# Solution key: Pearson coefficients from four range moments

## Problem

Aluminium is implanted at 150 keV into amorphised SiC with a dose $\Phi$ of 10¹⁵ cm⁻². Depth $x$ is measured from the surface into the target, and $f(x)$ is the depth density of the stopped ions, normalised to one, so that the concentration is $C(x)=\Phi f(x)$. The model profile is

$$f(x)=\frac{12\,x^2(L-x)}{L^4},\qquad 0\le x\le L,$$

and zero elsewhere. The end depth $L$ is an assumed parameter of 250 nm. Ion energy and target enter the model through $L$ alone, so all lengths and concentrations below are results of the model.

**Conventions.** The projected range $R_p$ is the mean depth, and $t=x-R_p$ is positive on the deep side. With central moments $m_n=\int t^n f\,dt$, the straggle is $s=\sqrt{m_2}$, the skewness is $g=m_3/s^3$ and the kurtosis is $k=m_4/s^4$. A Gaussian has $k=3$ in this convention.

**Tasks.**

- (a) Find the coefficients of the Pearson equation in terms of $s$, $g$ and $k$.
- (b) Find the four range moments of the model.
- (c) Read the Pearson coefficients directly from the model density and compare them with (a).
- (d) Find the depth and height of the concentration peak, and use the peak to check the sign and the kurtosis convention.
- (e) Recover the density from the moments.
- (f) A surface layer of thickness $d$ equal to 100 nm is removed after the implant. Find the dose lost, and compare it with the result of a Gaussian of equal $R_p$ and $s$.

## (a) General coefficients [8 marks]

Start with four independent coefficients:

$$Q(t)\,\frac{df}{dt}=(t-a)f,\qquad Q(t)=b_0+b_1t+b_2t^2 .$$

The premises are that $f$ is normalised, that its moments up to $m_4$ are finite, and that $t^nQf$ vanishes at both ends of the profile for $n=0,1,2,3$. Multiply by $t^n$ and integrate the left side by parts:

$$-\left[n b_0m_{n-1}+(n+1)b_1m_n+(n+2)b_2m_{n+1}\right]=m_{n+1}-a\,m_n .$$

For $n=0$ the first term is absent. Since $m_0=1$ and $m_1=0$, this case gives $b_1=a$. The same coefficient therefore stands in the numerator and in the linear term of $Q$.

The cases $n=1,2,3$ give three linear equations:

$$\begin{aligned}
b_0+3m_2b_2&=-m_2,\\
2m_2a+4m_3b_2&=-m_3,\\
3m_2b_0+3m_3a+5m_4b_2&=-m_4 .
\end{aligned}$$

The determinant for the unknowns $(b_0,a,b_2)$ is

$$10m_2m_4-12m_3^2-18m_2^3=s^6A,\qquad A=10k-12g^2-18 .$$

The solution is unique if $A\neq0$, which is assumed from here on. The first two equations give

$$b_0=-s^2(1+3b_2),\qquad a=-\frac{sg}{2}(1+4b_2).$$

Insert both into the third equation and divide by $s^4$:

$$(5k-6g^2-9)\,b_2=3+\tfrac32g^2-k .$$

The bracket on the left equals $A/2$. Hence

$$b_2=-\frac{2k-3g^2-6}{A}.$$

It follows that $1+3b_2=(4k-3g^2)/A$ and $1+4b_2=2(k+3)/A$, so that

$$\boxed{a=b_1=-\frac{sg(k+3)}{A},\quad b_0=-\frac{s^2(4k-3g^2)}{A},\quad b_2=-\frac{2k-3g^2-6}{A}}$$

## (b) Moments of the smallest asymmetric model [6 marks]

A quadratic that vanishes at $x=0$ and $x=L$ is proportional to $x(L-x)$. It is symmetric about $L/2$, so $g=0$ and $a=0$, and it cannot test the formula for $a$. A polynomial profile that vanishes at both ends and has nonzero skewness therefore needs at least degree three. The given density has this degree.

With $u=x/L$ the raw moments are

$$\langle u^n\rangle=12\int_0^1u^{n+2}(1-u)\,du=\frac{12}{(n+3)(n+4)} .$$

For $n=1,2,3,4$ they are $\frac35,\ \frac25,\ \frac27,\ \frac3{14}$. The first two give

$$R_p=\frac{3L}{5},\qquad s^2=L^2\left[\frac25-\left(\frac35\right)^2\right]=\left(\frac L5\right)^2,\qquad s=\frac L5 .$$

The reduced depth $v=t/s$ is thus $v=5u-3$. It runs from $-3$ at the surface to $2$ at the end depth. Expanding its third and fourth powers gives

$$g=\langle v^3\rangle=5^3\cdot\frac27-3\cdot5^2\cdot3\cdot\frac25+3\cdot5\cdot3^2\cdot\frac35-3^3=-\frac27,$$

$$k=\langle v^4\rangle=5^4\cdot\frac3{14}-4\cdot5^3\cdot3\cdot\frac27+6\cdot5^2\cdot3^2\cdot\frac25-4\cdot5\cdot3^3\cdot\frac35+3^4=2+\frac5{14}.$$

In numbers, $R_p$ is 150 nm, $s$ is 50 nm, $g$ is −0.286 and $k$ is 2.36.

## (c) Direct coefficients and comparison [6 marks]

**Directly from the density.** In the reduced depth, $f$ is proportional to $(v+3)^2(2-v)$. Its logarithmic derivative is

$$\frac1f\frac{df}{dv}=\frac2{v+3}-\frac1{2-v}=\frac{1-3v}{(v+3)(2-v)}=\frac{v-\frac13}{-2+\frac13v+\frac13v^2}.$$

The last step divides numerator and denominator by $-3$, which gives $v$ the coefficient one that the Pearson form requires. Returning to $t=sv$ yields

$$a=\frac s3=\frac L{15},\qquad b_0=-2s^2=-2\left(\frac L5\right)^2,\qquad b_2=\frac13 .$$

The linear coefficient of $Q$ is also $s/3$, as (a) demands. Because $Q$ is proportional to $x(L-x)$, it vanishes at both ends, and the boundary premise of (a) holds.

**From the moments.** The denominator of the general formulas is

$$A=10k-12g^2-18=\left(\frac{15}7\right)^2 ,$$

and the three numerators are simple multiples of it:

$$-g(k+3)=\frac A3,\qquad 4k-3g^2=2{A},\qquad 2k-3g^2-6=-\frac A3 .$$

The general formulas therefore return $a=s/3$, $b_0=-2s^2$ and $b_2=1/3$, identical to the direct reading.

| Coefficient | Direct reading | General formula |
|---|---:|---:|
| $a$ in nm | 16.7 | 16.7 |
| $b_0$ in nm² | −5000 | −5000 |
| $b_2$ | 0.333 | 0.333 |

## (d) Peak, sign and kurtosis convention [4 marks]

Inside the profile $Q<0$, so $f$ rises for $t<a$ and falls for $t>a$. The peak lies at

$$x_m=R_p+a=\frac{3L}5+\frac L{15}=\frac{2L}3,$$

which is 167 nm. The negative skewness places the peak deeper than the mean. The peak concentration is

$$C(x_m)=\frac{16\,\Phi}{9L},$$

or 7.11 × 10¹⁹ cm⁻³.

*Sign check.* The derivative of the density is proportional to $x(2L-3x)$. Reversing the sign of $a$ would move the supposed peak to $R_p-L/15=8L/15$. There $2L-3x=2L/5$, so the density is still rising. The reversed sign is wrong.

*Convention check.* Inserting the excess kurtosis $k-3$ in place of $k$ would give −1.33 nm for $a$. This is negative and contradicts the peak just found. The formulas require $k=m_4/s^4$.

## (e) From moments back to the density [3 marks]

Given $s$, $g$ and $k$, the coefficients from (a) produce

$$\frac1f\frac{df}{dv}=\frac{3v-1}{(v+3)(v-2)}=\frac2{v+3}+\frac1{v-2}.$$

The mean $v=0$ lies between the two roots of the denominator, so the profile occupies $-3<v<2$. Integration gives $f\propto(v+3)^2(2-v)$. The normalisation integral is

$$\int_{-3}^{2}(v+3)^2(2-v)\,dv=\frac{5^4}{12}.$$

Hence the density per unit of $v$ is $12(v+3)^2(2-v)/5^4$. Substituting $v=5x/L-3$ and multiplying by $dv/dx=5/L$ returns $12x^2(L-x)/L^4$. The mean depth supplies the position of the profile, and the other three moments supply its width and shape.

## (f) Dose lost with a surface layer [3 marks]

With $z=d/L$, the fraction of the dose above the plane $x=d$ is

$$F=12\int_0^z u^2(1-u)\,du=4z^3-3z^4 .$$

The removed fraction is 17.9 %, and the lost dose $\Phi F$ is 1.79 × 10¹⁴ cm⁻². The dose left in the target is 8.21 × 10¹⁴ cm⁻².

For the Gaussian set $g=0$ and $k=3$ in (a). Then $A=12$, $a=0$, $b_0=-s^2$ and $b_2=0$, and the Pearson equation becomes $df/dt=-tf/s^2$. Its solution, normalised on the whole line, has the fraction

$$F_G=\frac{1}{2}\operatorname{erfc}\!\left(\frac{R_p-d}{s\sqrt{2}}\right)$$

above the same plane. This is 15.9 %, less than the fraction of the model profile. Both profiles share $R_p$ and $s$, so the difference comes from the shape that the Gaussian values of $g$ and $k$ do not reproduce.

The model profile is compared with the Gaussian of equal $R_p$ and $s$ by plotting both concentrations against $x/L$, for a dose of 10¹⁵ cm⁻² and $L$ equal to 250 nm. Over most of the removed layer, to the left of the line at $x=d$, the model curve lies above the Gaussian. Its peak is lower and deeper, and it ends at $x=L$, where the Gaussian still has a tail.

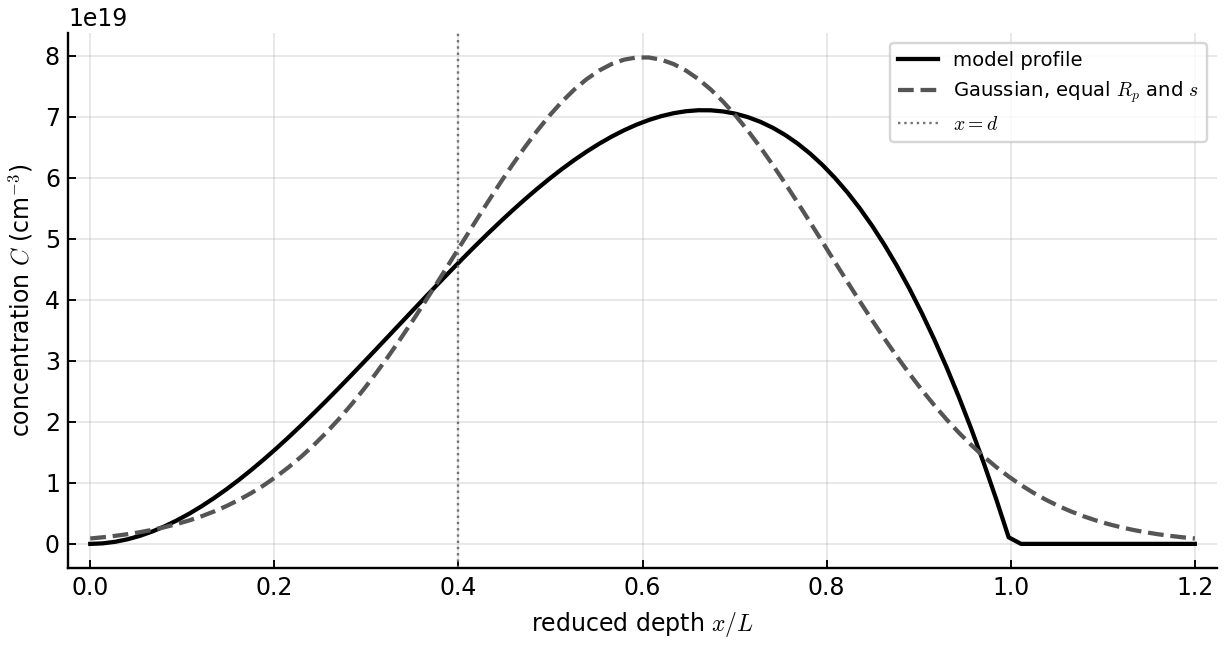

**Final answer.** The boxed coefficients hold under the premises of (a). For the cubic profile they reduce to $a=s/3$, $b_0=-2s^2$ and $b_2=1/3$, in agreement with direct differentiation.